# Pulse duration from three linewidths

An attosecond pulse ionizes an atom and releases a packet of electrons near 80 eV. The energy spectrum of the packet doesn't fix its duration, because the spectral phase is missing. An infrared field can supply what is needed. An electron born with momentum $k$ where the vector potential is $A$ reaches the detector with momentum $k-A$ (atomic units, emission along the polarization). If the packet is centred on a zero of $A$, its early and late parts are pushed in opposite directions in energy, and time of birth is written into the linewidth.

The spectra below are calculated for an 800 nm field in the strong-field approximation, which omits the ion's pull on the departing electron. The packet has a Gaussian spectrum and no cubic spectral phase ($\varphi_3=0$). Its central momentum is $k_0$, and $A'$ is the time derivative of $A$ at the zero.

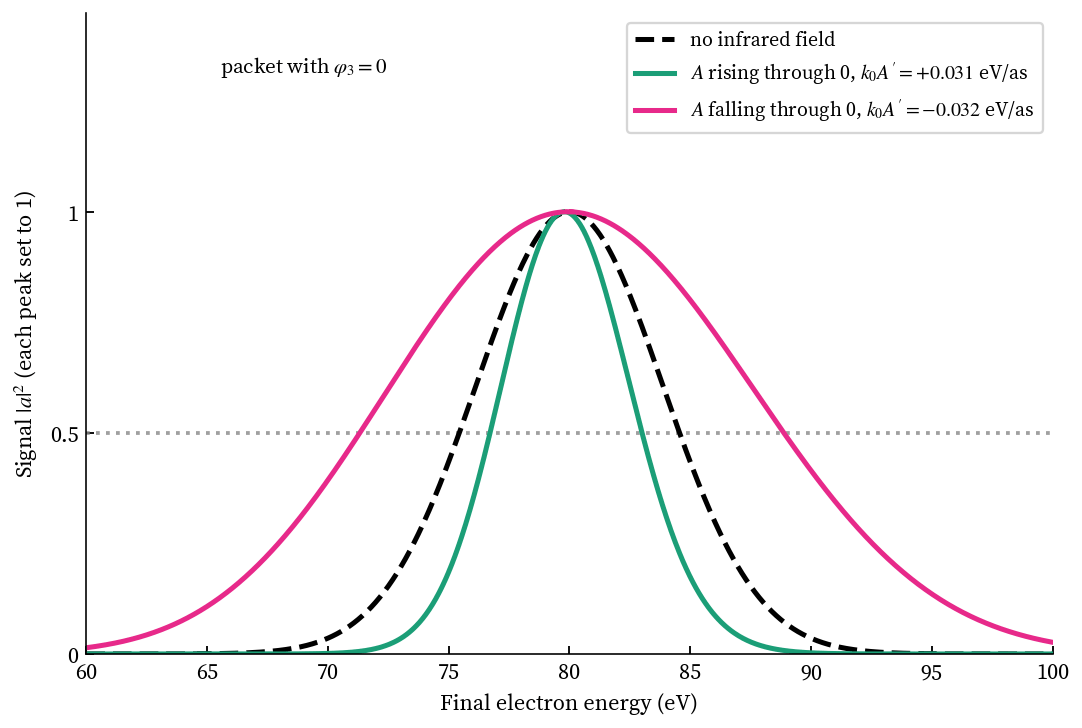

Follow the dotted line at half height. The teal curve is narrower there than the dashed one, so this field has gathered the electron energies together. Where $A$ rises, an electron born a time $t$ after the zero changes its energy by about $-st$, with $s=k_0A'$. Late electrons lose energy and early ones gain it. For this to narrow the line, the late electrons must have been the fast ones: the packet is chirped. Where $A$ falls, the same ordering is stretched, which gives the magenta curve.

The duration follows from the same picture. The final energy is the initial energy minus $st$, so its variance has three parts. For nearly Gaussian lines, the full widths at half maximum obey the same rule:

$$w^2(s)=w_0^2-2sC+s^2\tau^2 .$$

Here $w_0$ is the field-free width, $\tau$ is the duration of the packet at half maximum, and $C$ measures how strongly energy and birth time are correlated. The rule also holds for the quantum packet, as long as $A$ is close to a straight line while the packet is born.

The term in $C$ changes sign with the slope of $A$; the term in $\tau^2$ doesn't. Adding the results for two opposite slopes therefore removes the chirp, whatever its size:

$$\tau=\frac{1}{|s|}\sqrt{\frac{w_+^2+w_-^2}{2}-w_0^2}.$$

The two slopes in the legend are nearly equal in size, so take $|s|=0.0315$ eV/as. Along the dotted line, the dashed curve gives $w_0\approx9.1$ eV and the teal curve $w_+\approx6.3$ eV. Read $w_-$ from the magenta curve and insert it. The result should lie close to 300 as; an error of half an electronvolt in that reading moves it by about 15 as.

**A check from one curve.** A Gaussian packet of duration $\tau$ can't have a spectrum narrower than

$$w_{\min}=\frac{4\ln2\,\hbar}{\tau}\approx\frac{1824\ \text{eV as}}{\tau}.$$

Turned round, each width sets a shortest possible duration. The dashed curve requires only $1824/9.1\approx200$ as. The teal curve requires $1824/6.3\approx290$ as.

Both bounds apply to the same packet. Near the zero of $A$, the infrared field acts on it almost purely as a phase that varies in time, leaving the number of electrons born at each instant unchanged. It can compress the spectrum, but not alter the duration. The narrowest line thus gives the strongest lower bound, and here that bound falls just short of the value found from all three widths. The rising field has removed most of the spectral width that was due to chirp; what remains is nearly the least that a packet of this duration can have.